# The ground-state energy from the occupation measure of a Brownian path

A particle of mass $m$ moves on a line with the Hamiltonian

$$H=-D\frac{d^2}{dx^2}+V(x),\qquad D=\frac{\hbar^2}{2m}.$$

The potential is smooth and obeys $V\ge c_1x^2-c_2$ for some constants with $c_1>0$. The spectrum is then discrete, $E_0<E_1<\dots$, the normalised eigenfunctions $\phi_n$ can be taken real, and $\phi_0$ can be taken positive.

The projector is written $e^{-TH}$, so the imaginary times $t$ and $T$ have the dimension of inverse energy. Primes denote $d/dx$, and integrals without limits cover the whole line. The symbol $P$ denotes the law of a Brownian path $X_t$ that starts at $x_0$ and has independent Gaussian steps of mean zero and variance $2D\,\Delta t$. Averages over it are written $\langle\cdot\rangle_P$.

A probability density $\mu=u^2$ is called *admissible* if $u$ is smooth and positive, if $V\mu$, $(u')^2$ and $uu''$ are integrable, and if $u$ decays fast enough for the boundary terms in the partial integrations below to vanish.

## Problem 1. What does the weight of a path depend on?

Give each path the weight $\exp[-\int_0^TV(X_t)\,dt]$. Extract $E_0$ from the mean weight $Z_T$, and express the weight through the time the path spends in each region.

**Solution.** For a continuous potential bounded below and a bounded continuous function $\psi$, the Feynman–Kac formula states

$$(e^{-TH}\psi)(x_0)=\Big\langle e^{-\int_0^TV(X_t)\,dt}\,\psi(X_T)\Big\rangle_P. \tag{1}$$

Setting $\psi=1$ and expanding in eigenfunctions gives

$$Z_T=\sum_n e^{-TE_n}\,\phi_n(x_0)\int\phi_n\,dx.$$

The coefficient of the term $n=0$ is positive, so this term dominates at large $T$:

$$E_0=-\lim_{T\to\infty}\frac1T\ln Z_T. \tag{2}$$

> **Predict.** Two paths spend the same times in the same places, but in a different order. Do their weights differ?

They do not. Define the *occupation measure* $L_T$ as the probability measure that assigns to each interval the fraction of the time $T$ spent in it. Then $\int V\,dL_T=T^{-1}\int_0^TV(X_t)\,dt$, and

$$Z_T=\Big\langle e^{-T\int V\,dL_T}\Big\rangle_P. \tag{3}$$

The average over paths has become an average over occupation measures. To evaluate it we need the probability that $L_T$ lies near a given density $\mu$.

## Problem 2. Make a chosen density typical

Add a drift $b(x)$, so that a step has mean $b\,\Delta t$ and the same variance as before. Choose $b$ such that $L_T$ tends to a given admissible density $\mu$.

**Solution.** The density $p$ of the drifting particle obeys the Fokker–Planck equation

$$\partial_tp=-(bp-Dp')'.$$

> **Predict.** Diffusion carries probability down the slope of $\mu$. Which drift cancels that current?

The current $b\mu-D\mu'$ vanishes for

$$b=D\frac{\mu'}{\mu}=2D\frac{u'}{u}, \tag{4}$$

a drift up the slope of $\mu$. Call the law of the drifting path $Q$. A one-dimensional diffusion with constant $D$ that has a positive, normalised, current-free density is recurrent and ergodic. Under $Q$, therefore, time averages tend to averages over $\mu$, and $L_T\to\mu$ with probability one.

## Problem 3. What does the drift cost?

Find the mean of $\ln(dQ/dP)$ per unit time under $Q$, where $dQ/dP$ is the ratio of the probabilities that the two laws give to the same path.

**Solution.** The two densities for a short step $\Delta x$ are Gaussians of equal width, so the logarithm of their ratio is

$$\frac{(\Delta x)^2-(\Delta x-b\,\Delta t)^2}{4D\,\Delta t}=\frac{b\,\Delta x}{2D}-\frac{b^2\,\Delta t}{4D}.$$

The recurrent path does not escape to infinity in a finite time, so Girsanov's theorem allows us to sum the steps and let $\Delta t\to0$:

$$\ln\frac{dQ}{dP}=\int_0^T\frac{b\,dX_t}{2D}-\int_0^T\frac{b^2}{4D}\,dt. \tag{5}$$

The first integral is an Itô integral, with $b$ evaluated at the start of each step.

> **Predict.** The second term of (5) is negative. What sign has the mean of the whole expression under $Q$?

Under $Q$ the mean step is $b\,\Delta t$. The first term thus contributes $b^2\Delta t/2D$ per step, and the net mean is $+b^2\Delta t/4D$. Ergodicity turns the time average into an average over $\mu$, and (4) gives

$$\lim_{T\to\infty}\frac1T\Big\langle\ln\frac{dQ}{dP}\Big\rangle_Q=\int\frac{b^2}{4D}\,\mu\,dx=\frac{\hbar^2}{2m}\int\Big(\frac{d\sqrt\mu}{dx}\Big)^2dx\equiv I(\mu). \tag{6}$$

The cost $I(\mu)$ is an energy. It equals the kinetic energy of the real wave function $\sqrt\mu$.

## Problem 4. Turn the cost into a probability

Show that $I(\mu)$ is the rate at which the probability of $L_T\approx\mu$ decays for a path without drift.

**Solution.** Itô's formula gives

$$d\ln u=\frac{u'}{u}\,dX_t+D\Big[\frac{u''}{u}-\Big(\frac{u'}{u}\Big)^2\Big]dt.$$

In (5) we have $b/2D=u'/u$ and $b^2/4D=D(u'/u)^2$. Eliminating $dX_t$ cancels the terms in $(u'/u)^2$ and leaves

$$\frac{dP}{dQ}=\frac{u(x_0)}{u(X_T)}\exp\Big[T\int D\frac{u''}{u}\,dL_T\Big]. \tag{7}$$

> **Predict.** What does the integral in the exponent become on a path that is typical of $Q$?

On such a path it tends to

$$D\int\frac{u''}{u}\,u^2\,dx=-D\int(u')^2dx=-I(\mu).$$

The logarithm of the prefactor does not grow with $T$, because the density of $X_T$ tends to $\mu$. The typical paths have a $Q$-probability that tends to one, so their $P$-probability is $e^{-TI(\mu)+o(T)}$. This bounds the probability of $L_T\approx\mu$ from below. The Donsker–Varadhan theorem for Brownian motion supplies the matching upper bound:

$$P(L_T\approx\mu)\asymp e^{-TI(\mu)}. \tag{8}$$

The sign $\asymp$ means that $-T^{-1}\ln P$ tends to $I(\mu)$ when first $T\to\infty$ and then the neighbourhood of $\mu$, in the sense of weak convergence, shrinks to $\mu$. A function $I$ with this property is called a *rate function*.

## Problem 5. Assemble the ground-state energy

Express $E_0$ as a minimum over densities, and find the minimiser.

**Solution.** In (3), the paths with $L_T\approx\mu$ have a probability governed by $I(\mu)$ and a weight governed by $\int V\mu\,dx$. The two exponents add up to

$$F(\mu)=\int V\mu\,dx+I(\mu).$$

> **Predict.** An average of exponentials is dominated by its largest contribution. What formula for $E_0$ does this suggest?

It suggests that $E_0$ is the smallest value of $F$. For the proof, write $Z_T$ as an average over $Q$ and use Jensen's inequality $\langle e^Y\rangle\ge e^{\langle Y\rangle}$:

$$Z_T=\Big\langle e^{-T\int V dL_T-\ln(dQ/dP)}\Big\rangle_Q\ge\exp\Big[-\Big\langle T\int V\,dL_T+\ln\frac{dQ}{dP}\Big\rangle_Q\Big].$$

With (2) and (6) this gives $E_0\le F(\mu)$ for every admissible $\mu$.

To find the case of equality, put $u=f\phi_0$. The eigenvalue equation $(V-E_0)\phi_0=D\phi_0''$ yields

$$D(u')^2+(V-E_0)u^2=D\phi_0^2(f')^2+D\,(f^2\phi_0\phi_0')'.$$

The last term integrates to zero, so

$$F(\mu)-E_0=D\int\phi_0^2\,(f')^2\,dx. \tag{9}$$

The right side vanishes if and only if $f$ is constant, and normalisation then fixes $f=1$. Under the stated premises on $V$ we have the **Donsker–Varadhan form of the ground-state energy**,

$$\boxed{E_0=\inf_\mu\Big[\int V\mu\,dx+\frac{\hbar^2}{2m}\int\Big(\frac{d\sqrt\mu}{dx}\Big)^2dx\Big]} \tag{10}$$

where the infimum runs over admissible densities and is attained at $\mu=\phi_0^2$ and nowhere else. Since $F(u^2)=\int uHu\,dx$, equation (10) is also the Rayleigh–Ritz principle for positive wave functions.

Now let each path count in proportion to its weight. The paths typical of $Q$ have $\int V\,dL_T\to\int V\mu\,dx$, and because $V$ is continuous and bounded below, other paths near $\mu$ cannot reach a lower value in the limit. Multiplying (8) by the weight and dividing by $Z_T$ therefore gives the weighted probability

$$P_V(L_T\approx\mu)\asymp e^{-T[F(\mu)-E_0]}. \tag{11}$$

Every admissible density other than $\phi_0^2$ is suppressed exponentially in $T$.

## Problem 6. Interior and end of the path

Weight the paths as in (1), with a smooth, bounded, positive function $\psi$ at the end. (a) Find the density of $X_t$ in the interior and at $t=T$. (b) Decide which of the two is sampled by the walkers of diffusion Monte Carlo.

**Solution.** (a) Let $K_t(x_0,x)=\sum_ne^{-tE_n}\phi_n(x_0)\phi_n(x)$ be the kernel of $e^{-tH}$. By the Markov property the weight splits into a factor for the past and a factor for the future:

$$p_t(x)=\frac{K_t(x_0,x)\,\big(e^{-(T-t)H}\psi\big)(x)}{(e^{-TH}\psi)(x_0)}. \tag{12}$$

> **Predict.** How many factors of $\phi_0(x)$ appear at an interior point, and how many at the end?

When both $t$ and $T-t$ are large compared with $1/(E_1-E_0)$, each factor in the numerator is proportional to $\phi_0(x)$. At $t=T$ the second factor is $\psi$ itself. For $T\to\infty$, therefore,

$$p_{\rm interior}=\phi_0^2,\qquad p_{\rm end}=\frac{\psi\phi_0}{\int\psi\phi_0\,dx}. \tag{13}$$

A free end, $\psi=1$, has a density proportional to $\phi_0$. The stretches near the two ends in which $p_t$ differs from $\phi_0^2$ have a duration that does not grow with $T$. Their share of $L_T$ vanishes, so (13) agrees with the minimiser of (10).

(b) Take $\psi^2$ proportional to an admissible density, and use $\psi$ as the *guide function* that sets the drift, $b=2D\psi'/\psi$. Equation (7) with $u\propto\psi$ gives

$$e^{-\int_0^TV dt}\,\psi(X_T)\,dP=\psi(x_0)\,e^{-\int_0^TE_L\,dt}\,dQ,\qquad E_L=V-D\frac{\psi''}{\psi}.$$

The right side defines importance-sampled diffusion Monte Carlo: a walker drifts, diffuses and accumulates a weight from the *local energy* $E_L=H\psi/\psi$. Its current position is the end of its path, so the weighted walkers sample $\psi\phi_0$. Two partial integrations move $H$ onto $\phi_0$ and give

$$\int E_L\,p_{\rm end}\,dx=\frac{\int\phi_0\,H\psi\,dx}{\int\phi_0\,\psi\,dx}=E_0. \tag{14}$$

## Problem 7. The oscillator with Gaussian occupation measures

Let $V=kx^2$ with $k=m\omega^2/2$. Minimise $F$ over Gaussian densities of mean $a$ and variance $s$, and show that no other admissible density does better.

**Solution.** Here $u\propto\exp[-(x-a)^2/4s]$, so $u'/u=-(x-a)/2s$. Equation (6) gives

$$I=D\int\frac{(x-a)^2}{4s^2}\,\mu\,dx=\frac{D}{4s}=\frac{\hbar^2}{8ms},\qquad F=k(a^2+s)+\frac{D}{4s}.$$

> **Predict.** The weight favours a narrow density, and the Brownian probability favours a wide one. How is the energy shared between the two terms at the optimum?

The minimum has $a=0$ and $k=D/4s^2$, so the two terms are equal. The optimal variance and the minimum are

$$s_0=\frac12\sqrt{\frac Dk}=\frac{\hbar}{2m\omega},\qquad F_{\min}=\sqrt{Dk}=\frac{\hbar\omega}{2}.$$

For a centred Gaussian with the variance ratio $r=s/s_0$,

$$F=\frac{\hbar\omega}{4}\Big(r+\frac1r\Big)=\frac{\hbar\omega}{2}+\frac{\hbar\omega}{4}\,\frac{(r-1)^2}{r}. \tag{15}$$

Now take any admissible density, with second moment $q=\int x^2\mu\,dx$. Partial integration gives $1=\int u^2dx=-2\int xuu'\,dx$, and the Cauchy–Schwarz inequality turns this into $1\le4q\int(u')^2dx$. Hence $I\ge D/4q$, with equality for $u'\propto-xu$, which is the centred Gaussian. The potential term is $kq$ whatever the shape of $\mu$, so the Gaussian minimum is the full infimum in (10). Thus $E_0=\hbar\omega/2$, and $\phi_0^2$ is the centred Gaussian of variance $s_0$.

## Problem 8. Check against a path of finite length

Start the oscillator path at $x_0=0$ and leave its end free. Find $Z_T$, the variance along the path, and the fluctuations of $r_T=\int x^2\,dL_T/s_0$. Compare them with (10), (13) and (11).

**Solution.** Use $y=x/\sqrt{2s_0}$, $\theta=\hbar\omega t$ and $\Theta=\hbar\omega T$, with a dot for $d/d\theta$. The imaginary-time equation becomes $\partial_\theta f=\tfrac12\partial_y^2f-\tfrac12y^2f$. Substitution shows that it is solved by

$$f=w^{-1/2}\exp\Big(-\frac{\dot w}{2w}\,y^2\Big)\qquad\text{if}\qquad\ddot w=w.$$

The choice $w=\cosh\theta$ starts from $f=1$ and gives $e^{-tH}1$. The choice $w=\sinh\theta$ starts from a point source at the origin and gives $K_t(0,x)$ up to a constant. The first choice, taken at $y=0$, yields

$$Z_T=(\cosh\Theta)^{-1/2},\qquad-\frac{\ln Z_T}{T}=\frac{\hbar\omega}{2}\,\frac{\ln\cosh\Theta}{\Theta}. \tag{16}$$

This tends to $\hbar\omega/2$, as (10) requires. Inserting both solutions into (12) gives a Gaussian with the variance

$$\langle y^2\rangle_\theta=\frac{1}{\coth\theta+\tanh(\Theta-\theta)}.$$

It equals $\tfrac12\tanh\Theta$ at the midpoint and $\tanh\Theta$ at the end. For long paths the variances of $x$ are therefore $s_0$ and $2s_0$, which are those of $\phi_0^2$ and of the normalised $\phi_0$.

> **Predict.** Use (11) and (15) to estimate the variance of $r_T$ among long weighted paths.

The cheapest density with second moment $rs_0$ is the centred Gaussian, so the probability of $r_T\approx r$ should fall as $\exp[-\Theta(r-1)^2/4r]$. Expanding the exponent about $r=1$ predicts a mean of 1 and a variance of $2/\Theta$.

For the check, replace $V$ by $\lambda V$. The weight becomes $e^{-\lambda\Theta r_T/4}$ and the frequency becomes $\omega\sqrt\lambda$, so $\ln Z_T=-\tfrac12\ln\cosh(\Theta\sqrt\lambda)$. The first two derivatives at $\lambda=1$ give

$$\langle r_T\rangle=-\frac4\Theta\,\partial_\lambda\ln Z_T=\tanh\Theta,$$

$$\operatorname{Var}r_T=\frac{16}{\Theta^2}\,\partial_\lambda^2\ln Z_T=\frac{2\tanh\Theta}{\Theta}-\frac{2}{\cosh^2\Theta}. \tag{17}$$

At large $\Theta$ these approach the predicted 1 and $2/\Theta$.

## Problem 9. An electron in a parabolic semiconductor well

Model one direction of a gate-defined well as an oscillator with an assumed effective mass of 0.2 electron masses and an assumed level spacing $\hbar\omega$ of 10 meV. Take the guide $\psi=e^{-\gamma y^2/2}$ with $\gamma$ = 0.6. (a) Evaluate $F$ for the interior density, the two end densities and the normalised $\psi^2$, all for $T\to\infty$. (b) Average the local energy over the guided end and over the interior. (c) Evaluate (16) and (17) for a free end and $\Theta$ = 20.

**Solution.** (a) For this model $D$ = 190 meV nm² and $k$ = 0.131 meV/nm², which give $s_0$ = 19.0 nm² and $E_0$ = 5 meV.

With $\phi_0\propto e^{-y^2/2}$, all four densities are centred Gaussians, and $r=2\langle y^2\rangle$. The interior has $r=1$, the guided end has $r=2/(1+\gamma)$, the density $\psi^2$ has $r=1/\gamma$, and the free end has $r=2$.

> **Predict.** By (14), the guided end yields $E_0$ as an average of the local energy. Does it also yield $E_0$ when inserted into $F$?

It does not, because (15) exceeds $E_0$ whenever $r\ne1$. With $s=rs_0$ the values are:

| Density | $r$ | $\sqrt s$ (nm) | $ks$ (meV) | $I$ (meV) | $F$ (meV) |
|---|---|---|---|---|---|
| interior, $\phi_0^2$ | 1 | 4.36 | 2.500 | 2.500 | 5.000 |
| guided end, $\psi\phi_0$ | 1.25 | 4.88 | 3.125 | 2.000 | 5.125 |
| guide alone, $\psi^2$ | 1.67 | 5.63 | 4.167 | 1.500 | 5.667 |
| free end, $\phi_0$ | 2 | 6.17 | 5.000 | 1.250 | 6.250 |

Down the table the density widens, and the potential term rises by more than the rate function falls. The ground-state potential energy is the interior value of $ks$. An average of $V$ over the guided end exceeds it by 25 percent, and an average over the free end is twice as large as it.

The plot below shows $F$ and its two terms for centred Gaussians as functions of $r$ at $\hbar\omega$ = 10 meV, with points that mark, from left to right, the interior, the guided end, the guide alone and the free end. The rising potential term and the falling rate function cross at $r=1$, where their sum reaches its minimum $E_0$ = 5 meV. The minimum is quadratic, so the guided end, whose variance is 25 percent too large, has an $F$ only 2.5 percent above $E_0$.

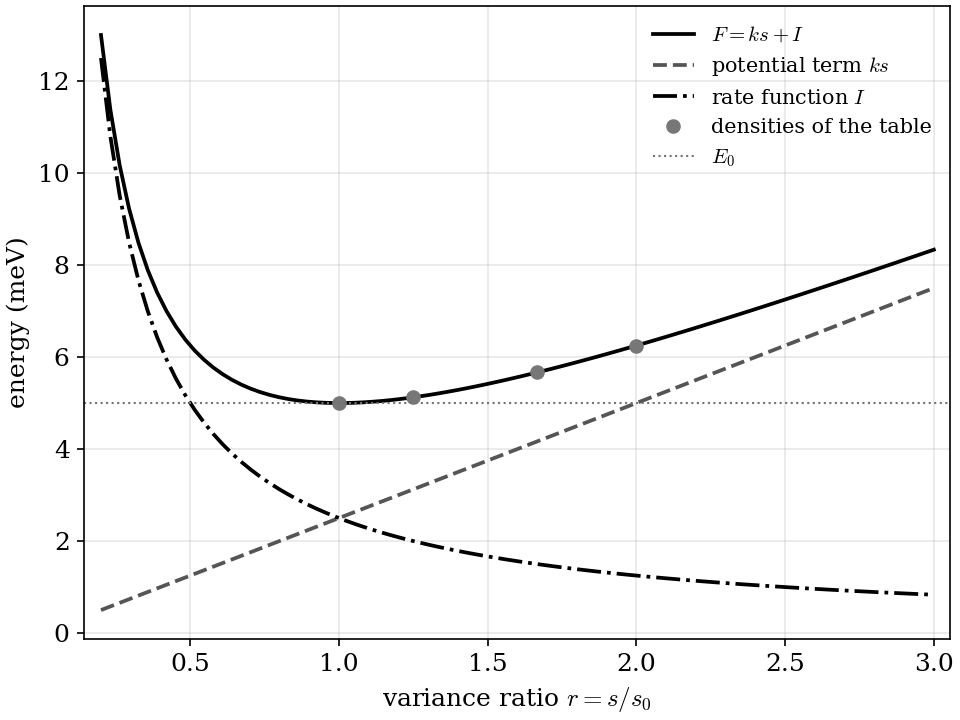

(b) The local energy of this guide is

$$E_L=\frac{\hbar\omega}{2}\big[\gamma+(1-\gamma^2)\,y^2\big].$$

At the guided end $\langle y^2\rangle=1/(1+\gamma)$, so the bracket averages to 1 and the result is 5 meV, in agreement with (14). In the interior $\langle y^2\rangle=1/2$, so the bracket averages to $1-\tfrac12(1-\gamma)^2$ and the result is 4.60 meV, below $E_0$. The end density thus gives $E_0$ through the local energy, and the interior density gives $E_0$ through $F$.

(c) The path length corresponds to $\hbar T$ = 1.32 ps. Equation (16) gives $-T^{-1}\ln Z_T$ = 4.83 meV. Since $\ln\cosh\Theta=\Theta-\ln2+\ln(1+e^{-2\Theta})$, the shortfall of 0.173 meV from $E_0$ is, to leading order, $(\ln2)/2T$. It comes from the prefactor $\sqrt2$ in $Z_T\simeq\sqrt2\,e^{-TE_0}$, which drops out of the limit (2).

Equation (17) gives $r_T$ a standard deviation of 0.316, and the prediction $\sqrt{2/\Theta}$ from the Gaussian occupation measures is 0.316. As the path grows longer, this spread falls as $T^{-1/2}$, and the root-mean-square width of the occupation measure settles at 4.36 nm, the width of the minimiser $\phi_0^2$.